# Beside the line on retained precursor in a polyurea film

The line under comment reads: *surface reactions add a thickness $a$ per cycle, precursor retained in a film of thickness $h$ adds $bh$, and so*

$$h_n=\frac{a}{b}\left[(1+b)^n-1\right];$$

*once $h$ exceeds the depth $L$ that the precursor reaches, the increment is constant.*

Here $h_n$ is the thickness after $n$ complete cycles, $h_0=0$, and $a$, $b$ and $L$ are positive constants. The increment of cycle $n$ is $d_n=h_n-h_{n-1}$.

## Comments on the premises

**1. At "cycle".** The model process makes polyurea from a diamine and a diisocyanate. An amine group adds to an isocyanate group and forms a urea link, –NH–CO–NH–. One cycle consists of a diamine dose, a purge, a diisocyanate dose and a second purge. The purge after the diamine is incomplete in one respect: it clears the gas space but leaves diamine dissolved in the film. The diisocyanate is taken not to dissolve.

**2. At "retained".** At the end of the first purge the film holds $c$ diamine molecules per unit volume from its outer surface down to depth $L$, and none below. If the film is thinner than $L$, it holds $c$ throughout. The substrate holds none. The film that counts as host is the film present when the cycle starts.

**3. At "adds $bh$".** During the diisocyanate dose the retained diamine migrates to the outer surface and reacts there until none is left. Each retained molecule gives one repeat unit of polymer, with volume $\Omega$. Over an area $A$, a film with $h\le L$ retains $cAh$ molecules. They produce a volume $\Omega cAh$, which is a thickness $\Omega ch$ over the same area. Hence

$$b=\Omega c .$$

The coefficient is a pure number: the volume of new polymer per volume of host film in one cycle. For $h>L$ the host thickness is $L$, and the retained precursor adds $bL$. Both cases are contained in

$$h_{n+1}=h_n+a+b\,\min(h_n,L).\qquad (1)$$

**4. Nothing left over.** Equation (1) has no term for diamine carried from one cycle into the next, because comment 3 lets each diisocyanate dose consume all of it. The thickness $h_n$ is therefore that of polymer free of dissolved diamine, and reversible swelling during the diamine dose does not enter it.

**5. Numbers for a model film.** Take an assumed surface contribution $a=$ 0.4 nm, an assumed retained concentration $c=$ 0.2 nm$^{-3}$, an assumed repeat-unit volume $\Omega=$ 0.3 nm$^3$ and an assumed reach $L=$ 20 nm. Then $b=$ 0.060. These values describe the model, and so do all thicknesses computed from them below.

## First derivation: the thickness balance

**6. At "and so".** This route follows one quantity, the total thickness, from cycle to cycle. While $h_n\le L$, equation (1) reads

$$h_{n+1}=(1+b)h_n+a .$$

The constant $a$ prevents this from being a plain geometric sequence. A shift of the origin removes it. Look for a number $s$ such that $u_n=h_n+s$ obeys $u_{n+1}=(1+b)u_n$. Substitution gives

$$h_{n+1}=(1+b)(h_n+s)-s=(1+b)h_n+bs ,$$

and comparison with the balance requires $bs=a$, so $s=a/b$. The starting value is $u_0=a/b$, because $h_0=0$. Therefore

$$u_n=\frac{a}{b}(1+b)^n,\qquad h_n=u_n-\frac{a}{b}=\frac{a}{b}\left[(1+b)^n-1\right].\qquad (2)$$

For $n=1$ this returns $h_1=a$: the bare substrate retains nothing, so the first cycle has the surface contribution alone.

**7. The accelerating stage.** Subtract two successive values of (2):

$$d_n=\frac{a}{b}(1+b)^{n-1}\left[(1+b)-1\right]=a(1+b)^{n-1}.$$

Each increment is larger than the one before by the factor $1+b$. The increment doubles after $\ln 2/\ln(1+b)$ cycles, which is 11.9 cycles in the model film when the expression is read as a continuous measure.

**8. At "once $h$ exceeds the depth $L$".** Let $m$ be the first cycle number with $h_m\ge L$. All the thicknesses $h_0,\dots,h_{m-1}$ at which the first $m$ cycles start lie below $L$. Formula (2) thus holds up to and including $n=m$, even if $h_m$ itself overshoots $L$. Setting $h_m\ge L$ in (2) gives

$$(1+b)^m\ge 1+\frac{bL}{a},\qquad m=\left\lceil\frac{\ln(1+bL/a)}{\ln(1+b)}\right\rceil ,\qquad (3)$$

where the brackets denote rounding up to an integer.

**9. At "constant".** Cycle $m+1$ starts from $h_m\ge L$, so (1) gives it the increment

$$G=a+bL .$$

Since $G>0$, the next cycle also starts above $L$, and by induction so does each later one. Hence

$$h_n=h_m+(n-m)G\qquad (n\ge m).\qquad (4)$$

This completes the first derivation: geometric growth of the increment through cycle $m$, and linear growth of the thickness after it.

**10. The same line in numbers.** In the model film $m=$ 24. The thickness is 18.8 nm one cycle earlier and 20.3 nm at $n=m$. From cycle 25 on, each cycle adds $G=$ 1.60 nm. After 60 cycles, (4) gives 77.9 nm. Formula (2), continued past its range to the same cycle number, would give 213 nm.

Comment 9, the passage from (2) to (4), is plotted here as thickness against cycle number for $a=$ 0.4 nm, $b=$ 0.060 and $L=$ 20 nm, with smooth curves drawn through the values at whole cycles. The two curves coincide up to cycle 24, where the thickness has just passed $L$. From there the model film grows along a straight line, while (2) continued bends upward away from it.

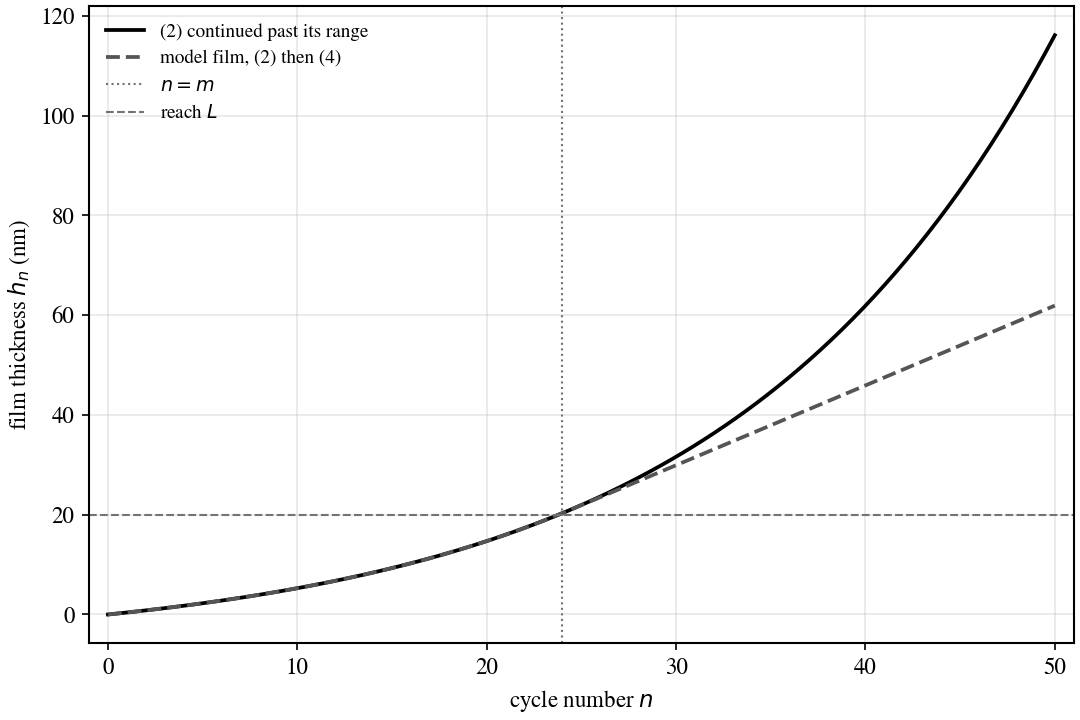

## Second derivation: the ancestry of the film

**11. At "and so", again.** This route sets up no balance for the total thickness. It asks of each piece of polymer where its diamine came from, and it counts the possible answers.

Polymer formed by the surface reaction belongs to generation 0. Polymer formed from diamine that was retained inside generation $g$ belongs to generation $g+1$; the piece in which the diamine was retained is its parent. Every piece then has a record, the list of cycles in which its ancestors and finally the piece itself were formed:

$$i_0<i_1<\dots<i_g\le n .$$

The inequalities are strict, because a piece can be a host from the cycle after its own formation and not before.

**12. How thick is the polymer with a given record?** While the whole film lies within reach, each piece is a host in every later cycle. Polymer with the record $(i_0)$ has thickness $a$. In cycle $i_1$ it retains diamine that yields a thickness $ab$, with the record $(i_0,i_1)$. In cycle $i_2$ that polymer yields $ab^2$, and so on. A record with $g+1$ entries therefore stands for the thickness $ab^g$, whichever cycles it names.

**13. How many records are there?** A record of generation $g$ is a choice of $g+1$ different cycles out of $n$; their order is fixed by time. There are $\binom{n}{g+1}$ such choices, so generation $g$ has the total thickness

$$t_g=ab^g\binom{n}{g+1}.$$

Add all generations and set $k=g+1$:

$$h_n=\sum_{g=0}^{n-1}ab^g\binom{n}{g+1}=\frac{a}{b}\sum_{k=1}^{n}\binom{n}{k}b^k=\frac{a}{b}\left[(1+b)^n-1\right].$$

The last step is the binomial theorem with its term $k=0$ taken away, and that missing term is the origin of the $-1$. The formula holds up to the same cycle $m$ as before, since every piece must be within reach at the start of each cycle that is counted.

**14. What the generations show.** The first terms are

$$h_n=na+\frac{n(n-1)}{2}ab+\dots$$

Generation 0 is the linear growth that would remain without retention. Generation 1 is the first departure from it and grows quadratically in $n$. The exponential law arises from the sum over all generations.

**15. At "constant", again.** Now let the film be thicker than $L$. New polymer is placed on top, so older pieces sink relative to the outer surface and in time pass out of reach. In each cycle the outer surface rises by the increment, and the lower edge of the host region rises by the same amount. The host region keeps its thickness, so the next increment equals the last. Call this constant increment $G$ and find it from the parents' side.

Wait until the host region consists entirely of layers of thickness $G$. A slice at height $y$ above the substrate is a host in each cycle that starts with a film thickness between $y$ and $y+L$. The starting thicknesses are spaced by $G$. An interval of length $L$ contains $L/G$ points of such a lattice on average, when $y$ runs uniformly through one layer. Over its whole life, a unit thickness of polymer thus produces an average offspring of

$$r=\frac{bL}{G}.$$

All layers have the same life history, shifted in time. The offspring formed in one cycle by layers of all ages therefore equals the offspring of one layer over its life, $rG$. Each cycle forms this amount and the surface contribution:

$$G=a+rG=a+bL .$$

This is the constant increment, and the second derivation is complete.

**16. Why the runaway ends.** From the last result,

$$r=\frac{bL}{a+bL}<1 .$$

A piece of polymer leaves on average less than one equal piece behind before it is buried. One surface contribution $a$ and all its descendants then sum to a finite thickness, $a(1+r+r^2+\dots)=a/(1-r)=G$. In the model film $r=$ 0.75. Without burial a piece would remain a host in all later cycles, and its offspring would grow without bound.

## What each route assumes

**17. Shared premises.** Both routes take $a$, $b$ and $L$ as the same in every cycle, let the first cycle deposit $a$ on the bare substrate, have the retained diamine fully consumed, and assign one volume $\Omega$ to each repeat unit. Both take the film at the start of the cycle as the host.

**18. The first route.** It assumes that the increment depends on the past through the present thickness alone. It does not ask where the new polymer sits. Polymer formed inside the film and polymer formed on top of it raise $h$ by the same amount, provided that the volume adds at fixed area and that the next diamine dose again fills the film to the concentration $c$ down to depth $L$. The premise of comment 3 that diamine reacts at the outer surface can then be dropped.

**19. The second route.** It assumes that contributions add piece by piece and that polymer of every generation retains diamine equally well. For the constant stage, as derived in comment 15, it also needs the new polymer on top, so that pieces leave the host region in the order in which they were formed.

**20. A case that separates them.** Suppose that polymer made from retained diamine is itself unable to retain any. The total thickness then no longer fixes the increment, and the balance of comment 6 does not close. The ancestry count still works. It stops after generation 1 and gives, while the film lies within reach,

$$h_n=na+\frac{n(n-1)}{2}ab .$$

For the $a$ and $b$ of the model film this is 16.2 nm at $n=$ 24, against 20.3 nm from (2). The exponential law thus rests on the premise that all the polymer, whatever its origin, is an equal host.

## Comments on reading the result

**21. At "$a/b$".** The shift found in comment 6 has a meaning. At $h=a/b$ the retained precursor adds $b\cdot a/b=a$, as much as the surface reaction. In the model film this thickness is 6.67 nm. If $L<a/b$, the retained part stays below the surface part in every cycle, and the increment ends below $2a$. The ratio of the final to the first increment is $G/a=1+bL/a$, the same combination that stands inside the logarithm of (3).

**22. At "$(1+b)^n$", which becomes $e^{bn}$ when cycles are treated as continuous.** The differential equation $dh/dn=a+bh$ with $h(0)=0$ has the solution $(a/b)(e^{bn}-1)$. It lets polymer act as a host from the instant of its formation. Since $\ln(1+b)<b$ for $b>0$, it lies above (2) for every $n\geq1$.

A third convention takes the film at the end of the cycle as the host, with $b<1$:

$$h_{n+1}=h_n+a+bh_{n+1}\quad\Rightarrow\quad h_n=\frac{a}{b}\left[(1-b)^{-n}-1\right].$$

The shift $a/b$ works here as well, and the growth factor is $1/(1-b)$. With the same $a$ and $b$ and without a limit of reach, the three conventions give at $n=$ 24:

| Host film | Growth factor per cycle | Thickness (nm) |
|---|---|---|
| at the start of the cycle | $1+b$ | 20.3 |
| continuous | $e^{b}$ | 21.5 |
| at the end of the cycle | $1/(1-b)$ | 22.8 |

A value of $b$ must therefore be quoted with its convention.

**23. Growth per cycle.** Two quantities share this name: the increment $d_n$ and the mean $h_n/n$. For $n>m$, (4) gives

$$\frac{h_n}{n}=G-\frac{mG-h_m}{n}.$$

Each of the first $m$ increments is smaller than $G$, so $mG-h_m>0$. The mean still rises after the increment has become constant, and it approaches $G$ from below. After 60 cycles of the model process the mean is 1.30 nm, while the increment is 1.60 nm.

**24. A delay that is none.** Extend the straight line (4) back to zero thickness. It meets the axis at

$$n_0=m-\frac{h_m}{G}>0 ,$$

which is 11.3 cycles in the model film. The intercept looks like a nucleation delay, yet the first cycle already deposits the full $a$. In this model the intercept records the accelerating stage.

**25. At "the depth $L$ that the precursor reaches".** The increment becomes strictly constant because no diamine is retained below a finite depth. Replace the uniform concentration down to $L$ by a profile $c\,e^{-x/\lambda}$, with $x$ the depth below the outer surface and $\lambda$ a fixed decay length. The retained part becomes

$$\Omega\int_0^h c\,e^{-x/\lambda}\,dx=b\lambda\left(1-e^{-h/\lambda}\right).$$

For $h\ll\lambda$ this is $bh$ to first order, as before. For large $h$ the increment tends to $a+b\lambda$, but at every finite thickness it is still rising. At $h=\lambda$ the retained part has 63 % of its limiting value.

**26. The effect of temperature.** Let the diamine dose bring the film to sorption equilibrium at a fixed partial pressure $p$, in the dilute range where the dissolved concentration is $Kp$ (Henry's law). Let the purge leave a fixed fraction $f$ of it. Then $b=\Omega fKp$. For a sorption that releases a constant heat $q$ per mole, the van 't Hoff equation $d\ln K/dT=-q/(RT^2)$ integrates to

$$\frac{b(T_2)}{b(T_1)}=\exp\left[-\frac{q}{R}\left(\frac{1}{T_1}-\frac{1}{T_2}\right)\right].$$

With $q>0$, cooling raises $b$. Assign the model value $b=$ 0.060 to $T_1=$ 340 K and take an assumed $q=$ 50 kJ/mol. At $T_2=$ 380 K the coefficient falls to 0.00932. If $a$, $L$, $f$, $p$ and $\Omega$ are held fixed, (3) moves the end of the accelerating stage from cycle 24 to cycle 42. The final increment $a+bL$ drops from 1.60 nm to 0.586 nm.

**27. Finding $a$ and $b$ from two thicknesses.** Let both readings belong to the accelerating stage, one after $n$ cycles and one after $2n$. With $z=(1+b)^n$, (2) gives

$$\frac{h_{2n}}{h_n}=\frac{z^2-1}{z-1}=z+1 .$$

The surface contribution has dropped out. It follows that

$$b=\left(\frac{h_{2n}}{h_n}-1\right)^{1/n}-1,\qquad a=\frac{b\,h_n}{z-1}.$$

Made-up readings of 5.3 nm after 10 cycles and 14.7 nm after twice as many give $b=$ 0.0590 and $a=$ 0.404 nm. A ratio of 2 would mean $b=0$ and linear growth; in this model a ratio above 2 is the mark of retained precursor.